# Phase slips and the superconductor-insulator transition of a nanowire

## Setting and conventions

I model a MoGe wire as a dirty weak-coupling superconductor at $k_BT\ll\Delta$, with widths $w$ of 5 nm and 10 nm. No parameter below is measured. I assume thickness $d$ = 5 nm, resistivity $\rho$ = 2 × 10⁻⁶ Ω m, gap $\Delta$ = 0.8 meV, coherence length $\xi$ = 7 nm and capacitance per length $C$ = 10⁻¹⁰ F/m. The numbers therefore belong to the model.

I use $R_Q=h/4e^2$ = 6.453 kΩ, $\Phi_0=h/2e$ and $\tau_0=\hbar/\Delta$. The normal resistance per length is $R'=\rho/(wd)$, and $R_\xi=R'\xi$. The low-frequency Mattis–Bardeen response gives the kinetic inductance per length $L$, and with it the plasmon impedance and velocity:

$$L=\frac{\hbar R'}{\pi\Delta},\qquad Z=\sqrt{L/C},\qquad v=\frac1{\sqrt{LC}} .$$

I cut the Mooij–Schön plasmons off at frequency $1/\tau_0$, hence at length $r_0=v\tau_0$.

## Two dimensionless couplings

**Stiffness.** With position $z$, imaginary time $\tau$ and $\mathbf r=(z,v\tau)$, the phase action is

$$\frac S\hbar=\frac K2\int d^2r\,(\nabla\varphi)^2,\qquad K=\frac{\hbar}{4e^2Z}=\frac{R_Q}{2\pi Z}.$$

A quantum phase slip is a $2\pi$ vortex in this plane, with gradient $1/r$. Its action is $\pi K\ln(r/r_0)$ out to radius $r$. In an opposite pair the gradients cancel beyond the separation $r$, so to leading logarithm the pair costs

$$2\pi K\ln\frac r{r_0}=2\mu\ln\frac r{r_0},\qquad \mu=\frac{R_Q}{2Z}=\frac{R_Q}2\sqrt{\frac{\pi\Delta C\,wd}{\hbar\rho}} .$$

**Fugacity.** I take a normal core of length $a\xi$ and duration $b\tau_0$, and count its condensation energy density $N_0\Delta^2/2$ ($N_0$ per spin). With $\xi^2=\hbar D/\Delta$ and $1/\rho=2e^2N_0D$, where $D$ is the diffusion constant,

$$\frac{S_{\rm core}}\hbar=\frac{ab}2N_0\Delta\,wd\,\xi=A\frac{R_Q}{R_\xi},\qquad A=\frac{ab}{2\pi}.$$

I assume $A$ = 1, and an event density $e^{-S_{\rm core}/\hbar}/(\xi\tau_0)$ with unit prefactor. One cutoff cell $r_0\times\tau_0$ then has fugacity

$$y_0=\frac{r_0}{\xi}\,e^{-AR_Q/R_\xi}.$$

At fixed $d$ and $C$, widening the wire raises $\mu$ as $w^{1/2}$ and the core action as $w$.

## Where the transition lies

To lowest order in $y$, Kosterlitz's flow equations with $\ell=\ln(r/r_0)$ read

$$\frac{dy}{d\ell}=(2-\mu)y,\qquad \frac{d\mu}{d\ell}=-4\pi^2\mu^2y^2 .$$

They conserve $\ln\mu+2/\mu-2\pi^2y^2$. Expanding this about $\mu=2$, I find the separatrix

$$\mu_c=2+4\pi y_0+O(y_0^2).$$

For $y_0\to0$ the transition sits at $\mu=2$, that is $Z=R_Q/4$ = 1.61 kΩ. Above $\mu_c$ phase slips bind into pairs; below it they proliferate at long scales.

## Voltage from phase slips

I impose a current $I$ on a wire of length $X\gg L_T=\hbar v/k_BT$ and work to order $y_0^2$. A slip along the current gains energy $\Phi_0I$. The dimensionless temperature and current are

$$t=\frac{2\pi k_BT}{\Delta},\qquad x=\frac{\Phi_0I}{2k_BT}.$$

The golden rule integrates the pair weight $(r/r_0)^{-2\mu}$, continued to real time $s$ and to temperature $T$. In the variables $s\pm z/v$ it factorises, with $dz\,ds$ equal to $v/2$ times their product of differentials. Shifting each contour by $-i\hbar/2k_BT$ leaves two factors of the form

$$\int_{-\infty}^{\infty}\frac{e^{iku}\,du}{\cosh^\mu u}=2^{\mu-1}\frac{|\Gamma(\frac{\mu+ik}2)|^2}{\Gamma(\mu)},\qquad k=\frac x\pi .$$

Forward minus backward rate, times $\Phi_0$, gives

$$V=\frac{\Phi_0Xy_0^2}{r_0\tau_0}\,t^{2\mu-2}\,\sinh x\,\frac{|\Gamma(\frac\mu2+\frac{ix}{2\pi})|^4}{\Gamma(\mu)^2}.$$

**Small current, $x\to0$.** With $B=\Gamma(\mu/2)^2/\Gamma(\mu)$ and the trigamma function $\psi'$,

$$\frac RX=2\pi^2R_Q\frac{y_0^2}{r_0}B^2\,t^{2\mu-3},\qquad \frac V{RI}=1+x^2\left[\frac16-\frac{\psi'(\mu/2)}{2\pi^2}\right]+\dots$$

Thus $R\propto T^{2\mu-3}$.

**Large current, $x\to\infty$, still with $\Phi_0I\ll\Delta$.** Stirling's series gives

$$V=\frac{2\pi^2\Phi_0Xy_0^2}{r_0\tau_0\Gamma(\mu)^2}\left(\frac{\Phi_0I}{2\Delta}\right)^{2\mu-2}\left[1+\frac{\pi^2\mu(\mu-1)(\mu-2)}{3x^2}+\dots\right].$$

Temperature has dropped out of the leading term, leaving $V\propto I^{2\mu-2}$.

**At $\mu=2$** the gamma functions reduce to

$$V=RI\,\frac x2\coth\frac x2 .$$

The two asymptotes cross at $x=2$, or $\Phi_0I=4k_BT$.

The scaled voltage $\Phi_0V/(2k_BTR)$ is plotted against $x$ at fixed temperature for five values of $\mu$, with $R$ the small-current resistance for each $\mu$. The curves share the ohmic line at small $x$ and fan out towards their power laws $I^{2\mu-2}$ at large $x$. For $\mu=1$ the voltage saturates, and for $\mu=1/4$ it passes through a maximum and then falls.

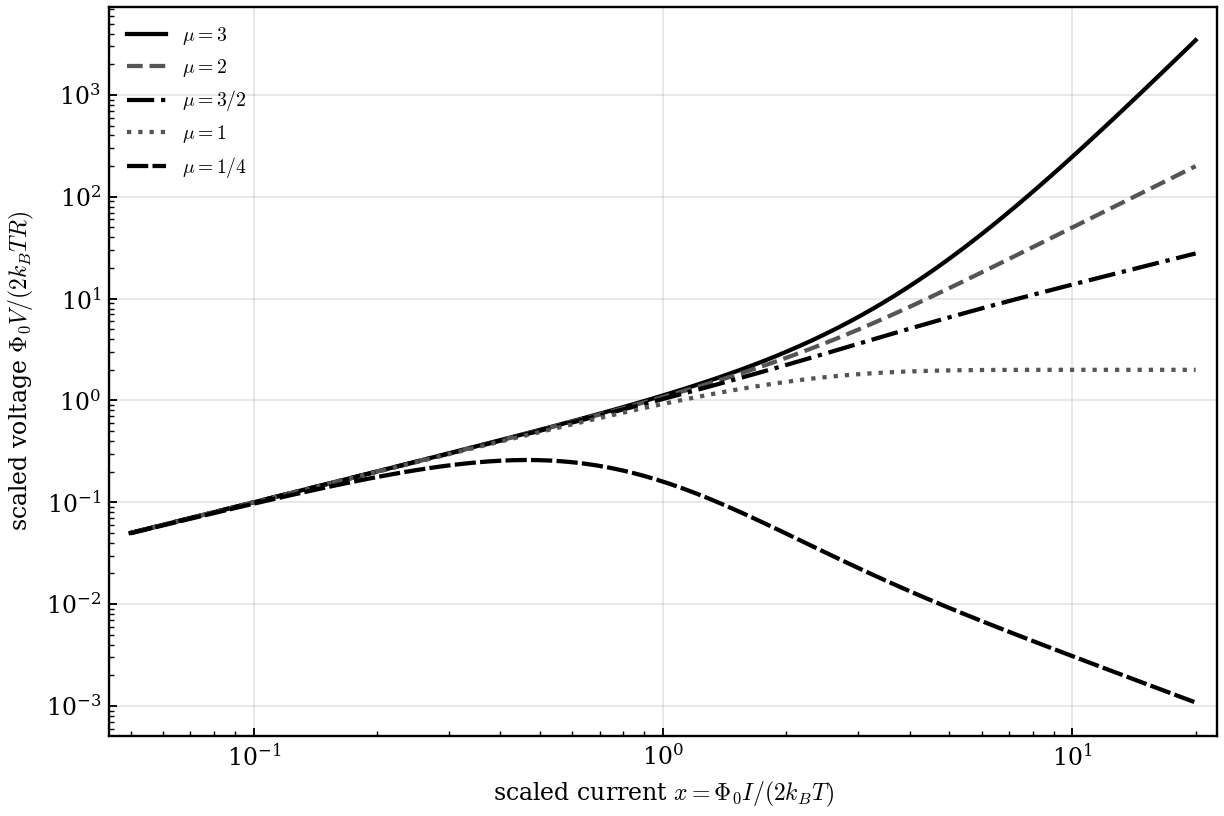

## Small and large stiffness

The factor $B$ in the resistance has the limits

$$B=\frac4\mu\left(1-\frac{\pi^2\mu^2}{24}+\dots\right)\quad(\mu\to0),$$

$$B=\sqrt{\frac{2\pi}\mu}\,2^{1-\mu}\left(1+\frac1{4\mu}+\dots\right)\quad(\mu\to\infty).$$

For $\mu\to0$ and $x$ of order $\mu$, I use $\Gamma(q)\simeq1/q$ at small $q$. The voltage then varies as $x/[\mu^2/4+x^2/4\pi^2]^2$, and setting its derivative to zero puts a maximum at

$$x_m=\frac{\pi\mu}{\sqrt3}.$$

## Crossover to strong phase slips

The resistance per length changes its trend at $\mu=3/2$, which is not the transition. I follow the resistance of one thermal length instead:

$$\frac{R\,L_T}{X R_Q}=4\pi^3y_0^2B^2\,t^{2\mu-4}.$$

It grows on cooling when $\mu<2$, in step with $y^2$ in the flow. For $3/2<\mu<2$ the resistance per length therefore falls on cooling while the effective coupling rises. Setting the ratio to one defines the crossover temperature

$$T_1=\frac{\Delta}{2\pi k_B}\left(2\pi^{3/2}y_0B\right)^{1/(2-\mu)} .$$

The expansion in $y_0$ requires $T\gg T_1$, so $T_1$ itself is an extrapolated scale. A second crossover, $T_X=\hbar v/(k_BX)$, marks where $L_T$ reaches the wire length. Below it the boundary conditions at the ends enter.

## Numbers for the model wire

I take $T$ = 1 K and $X$ = 100 µm.

| Quantity | $w$ = 5 nm | $w$ = 10 nm |
|---|---|---|
| $R_\xi$ (Ω) | 560 | 280 |
| $Z$ (kΩ) | 14.5 | 10.2 |
| $\mu$ | 0.223 | 0.315 |
| $r_0$ (µm) | 0.568 | 0.804 |
| $y_0$ | 8.0 × 10⁻⁴ | 1.1 × 10⁻⁸ |
| $L_T$ (µm) | 5.28 | 7.46 |
| $R/X$ (Ω/µm) | 122 | 7.61 × 10⁻⁹ |
| $RL_T/(XR_Q)$ | 0.10 | 8.8 × 10⁻¹² |
| $T_1$ (mK) | 523 | 0.523 |
| $T_X$ (mK) | 52.8 | 74.6 |

Both wires have $\mu<2$, so phase slips are relevant in both. On cooling, the narrow wire meets $T_1$ before $T_X$. The wide wire meets $T_X$ first: its ends matter before its phase slips become strong.

For the narrow wire the full voltage formula peaks at $x$ = 0.413, against 0.404 from the small-$\mu$ result. The peak current is 5.51 nA.

To reach $\mu=2$ at fixed cross-section, $C$ must rise to $16L/R_Q^2$, which is 8.05 × 10⁻⁹ F/m for the narrow wire and 4.02 × 10⁻⁹ F/m for the wide one. Since $r_0\propto C^{-1/2}$, the narrow wire's fugacity there is its tabulated $y_0$ times its tabulated $\mu/2$, and the shift $\mu_c-2$ is 0.0011.

The core constant enters exponentially: $\partial\ln T_1/\partial A=-(R_Q/R_\xi)/(2-\mu)$. Raising $A$ by one tenth of its value multiplies $T_1$ by 0.52 in the narrow wire and by 0.25 in the wide one.